Dear colleague,

The number of s-wave levels that a dot can hold is limited by one integral over its confining potential, provided that the well grows no deeper as one moves outward. This is Calogero's bound. I will derive it, show that neither its constant nor its growth with well depth can be improved, and apply it to a model dot with a diffused boundary.

1. Premises

Take one particle of constant effective mass m in a spherically symmetric potential V(r), with the zero of energy at infinity. For zero angular momentum write the wave function as u(r)/r, and put U = 2·m·V/ħ² and ε = 2·m·E/ħ², where E is the energy. With primes for derivatives in r, the Schrödinger equation becomes

−u″ + U(r)u = εu,   u(0) = 0.   (1)

A bound state is a square-integrable solution with ε < 0, and N₀ is the number of such states, spin not counted. I write ∫[α, β] for an integral from α to β and make three assumptions.

(a) U is bounded and piecewise continuous. Abrupt steps are allowed, and u and u′ are continuous across them.

(b) U ≤ 0, and U is non-decreasing in r.

(c) With the local wave number q(r) = √|U(r)|, the phase integral Φ = ∫[0, ∞] q dr is finite.

By (b), q is non-increasing, and by (c) it must then tend to zero at infinity.

2. From levels to nodes

Consider the solution of (1) at zero energy,

u″ = −q²u,   u(0) = 0,   u′(0) = 1.   (2)

For a bounded potential that vanishes at infinity, Sturm's oscillation theorem states that N₀ equals the number of zeros of this solution in 0 < r < ∞. I call these zeros nodes. At a node u′ cannot vanish, since u = u′ = 0 at one point would make u vanish everywhere. The nodes are therefore isolated, and we can order them as r₁ < r₂ < …, with r₀ = 0 added for the origin.

The plan is to show that each node uses up at least π/2 of the phase integral.

3. The phase needed for one node

Take the interval from rₙ₋₁ to rₙ. Equation (2) is linear, so we may reverse the sign of u if necessary and have u > 0 inside the interval, with u′(rₙ₋₁) > 0. By Rolle's theorem u′ vanishes somewhere inside. Let bₙ be the first such point, and put A = u(bₙ). For rₙ₋₁ ≤ r < bₙ we then have u′ > 0 and 0 ≤ u < A. I call this stretch the nth rise.

Multiplying (2) by 2u′ gives (u′²)′ = −2q²uu′. Integrate from a point r of the rise up to bₙ, where the slope is zero:

u′(r)² = ∫[r, bₙ] q(s)² · 2u(s)u′(s) ds.   (3)

Monotonicity enters here. The factor 2uu′ is non-negative on the rise, and q(s) ≤ q(r) for s ≥ r. Replacing q(s) by q(r) therefore cannot lower the integral, and what remains is the integral of the derivative of u²:

u′(r)² ≤ q(r)² [A² − u(r)²].   (4)

Both u′ and A² − u² are positive before bₙ, so we may take the square root and divide:

u′/√(A² − u²) ≤ q(r).

The left side is the derivative of arcsin(u/A). Over the rise u/A goes from 0 to 1, so the arcsine goes from 0 to π/2, and integration gives

π/2 ≤ ∫[rₙ₋₁, bₙ] q dr.   (5)

The amplitude A has dropped out, and no derivative of the potential was needed.

4. The bound

Every node is preceded by its own rise, and different rises do not overlap. If there are at least N nodes, we add (5) for n = 1, …, N. Since q ≥ 0, the sum of the integrals is at most Φ, so Nπ/2 ≤ Φ. The number of nodes is thus finite, and by the oscillation theorem

N₀ ≤ (2/π) ∫[0, ∞] √|U(r)| dr = (2/πħ) ∫[0, ∞] √(2·m·|V(r)|) dr.   (6)

This is Calogero's bound, valid under premises (a) to (c).

When N₀ ≥ 1 the inequality is strict. Between b₁ and r₁ the function returns from its maximum to zero, so its slope changes. By (2) this requires q > 0 on part of that stretch, which contributes to Φ and belongs to no rise. A well that is to hold N ≥ 1 levels must therefore have Φ > Nπ/2.

5. The constant and the role of monotonicity

Take a square well with q = q₀ for r < R and q = 0 beyond, so that Φ = q₀R. The solution of (2) is sin(q₀r)/q₀ inside and continues outside as a straight line of slope cos Φ. For π/2 < Φ < π it has no node inside, is positive at R and has a negative slope there. It therefore has one node, and N₀ = 1. As Φ decreases to π/2, the right side of (6) tends to 1. No constant smaller than 2/π can hold for all the wells admitted.

Nor can you drop monotonicity. Take a shell with U = −2/(ρw) for ρ < r < ρ + w and U = 0 elsewhere. Choose a trial function f that climbs linearly from 0 at the origin to 1 at ρ, stays at 1 across the shell, falls linearly to 0 over a further length 2ρ and is zero beyond. Then

∫[0, ∞] (f′² + Uf²) dr = 1/ρ + 1/(2ρ) − 2/ρ = −1/(2ρ).

This is negative, so by the variational principle the shell binds a state for every width w. Yet Φ = √(2w/ρ) tends to zero with w, and a thin shell violates (6).

6. Growth with the coupling strength

The semiclassical count is the area of the radial phase plane with negative energy, divided by 2πħ. That region is |p| < ħq(r), with p the radial momentum, and its area is 2ħΦ. The count is thus Φ/π, and the bound (6) is twice this value. If U is replaced by λU with λ > 0, both grow as √λ. I now show that N₀ grows in the same way.

Cut the range 0 < r ≤ L into M cells of length d = L/M, and let T = ∫[L, ∞] q dr be the phase in the tail. Within a cell q lies between its value q₋ at the outer end and its value q₊ at the inner end. By Sturm's comparison theorem, nodes in the cell are at least π/q₊ apart, and every stretch of length π/q₋ contains one. The cell therefore holds between q₋d/π − 1 and q₊d/π + 1 nodes.

Summed over the cells, Σq₋d and Σq₊d enclose the integral Φ − T. Their difference telescopes to [q(0) − q(L)]d, which is at most q(0)d. In the tail every node but the first has its whole rise beyond L, so by (5) the tail holds between 0 and 1 + 2T/π nodes. Adding cells and tail, we find

Φ − T − q(0)d − πM ≤ πN₀ ≤ Φ + T + q(0)d + π(M + 1).

For Φ > 0 it follows that

|πN₀/Φ − 1| ≤ [T + q(0)d]/Φ + π(M + 1)/Φ.   (7)

Under U → λU the quantities T, q(0) and Φ all scale as √λ. The first term on the right is then independent of λ, and we can make it as small as we wish by choosing first L and then M large. At fixed L and M the second term vanishes as λ → ∞. Hence πN₀/Φ → 1. The bound has the correct square-root growth, and its ratio to the true count tends to two.

7. A dot with a diffused heterojunction

As a model of a dot whose band edge has been smoothed by interdiffusion, I assume

V(r) = −V₀ exp(−r/a),

with depth V₀ > 0 and decay length a. It satisfies (a) to (c), with q = (√(2·m·V₀)/ħ) exp(−r/2a). Integration gives

Φ = 2a√(2·m·V₀)/ħ,   N₀ ≤ 4a√(2·m·V₀)/(πħ).   (8)

For comparison we can solve this well. Put x = Φ exp(−r/2a) and ε = −ν²/(4a²) with ν ≥ 0. Then q = x/(2a) and d/dr = −(x/2a) d/dx, and (1) becomes Bessel's equation of order ν,

x² d²u/dx² + x du/dx + (x² − ν²)u = 0.

Large r corresponds to x → 0. There the solution Yν(x) diverges, while for ν > 0 the solution Jν(x) decays as exp(−νr/2a). The condition at the origin, where x = Φ, then fixes the levels:

Jν(Φ) = 0,   E = −V₀ν²/Φ².   (9)

Each positive zero of Jν increases continuously and without limit with ν. Thus (9) has one root ν > 0 for each zero of J₀ below Φ, and the number of those zeros is N₀.

At zero energy the solution of (2) is

u = πa [Y₀(Φ)J₀(x) − J₀(Φ)Y₀(x)],   (10)

where the Wronskian of J₀ and Y₀, equal to 2/(πx), fixes the prefactor. Since q dr = −dx, the phase spent on a rise is the drop in x across it.

Now assume the model parameters m = 0.1 mₑ, with mₑ the free-electron mass, V₀ = 300 meV and a = 6 nm. They give Φ = 10.65. The semiclassical count is 3.39, and the right side of the bound is 6.78, so this dot can hold at most 6 s-wave levels.

The third and fourth zeros of J₀ are 8.654 and 11.79. They enclose Φ, so N₀ = 3. Equation (9) gives binding energies −E of 116 meV, 35.8 meV and 4.64 meV. You can follow the proof on the three rises of (10):

First rise: from the origin to 1.99 nm, phase 1.62, followed by a node at 4.19 nm.
Second rise: from 4.19 nm to 7.16 nm, phase 1.65, followed by a node at 10.7 nm.
Third rise: from 10.7 nm to 16.7 nm, phase 1.73, followed by a node at 25.3 nm.

Each phase exceeds π/2, as (5) requires. Together the rises use 47 percent of Φ. The rest lies in the falling stretches and beyond the last node, the parts that the proof discards.

How far does the bound lie above the true count at other depths? The figure shows N₀, the semiclassical count Φ/π and the bound 2Φ/π against V₀, with m = 0.1 mₑ and a = 6 nm held fixed. The exact count rises by one each time Φ passes a zero of J₀ and follows Φ/π, while the bound stays above every step, at roughly twice the count in the deeper wells.

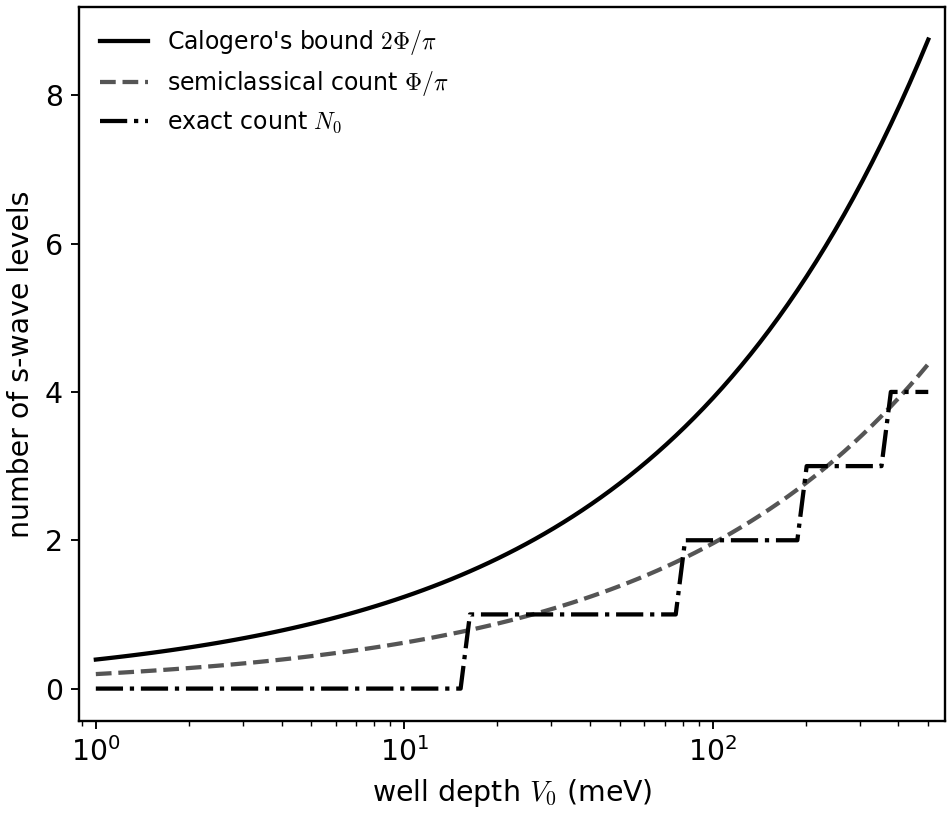

Finally, the condition Φ > Nπ/2 together with (8) tells you how deep the well must be to hold N ≥ 1 levels:

V₀ > N²π²ħ²/(32ma²).

With the assumed mass and decay length, the bound excludes every s-wave level for depths up to 6.53 meV. By (9) the first level appears when Φ passes the first zero of J₀, j = 2.405, that is, at a depth j²ħ²/(8ma²) = 15.3 meV.

With best wishes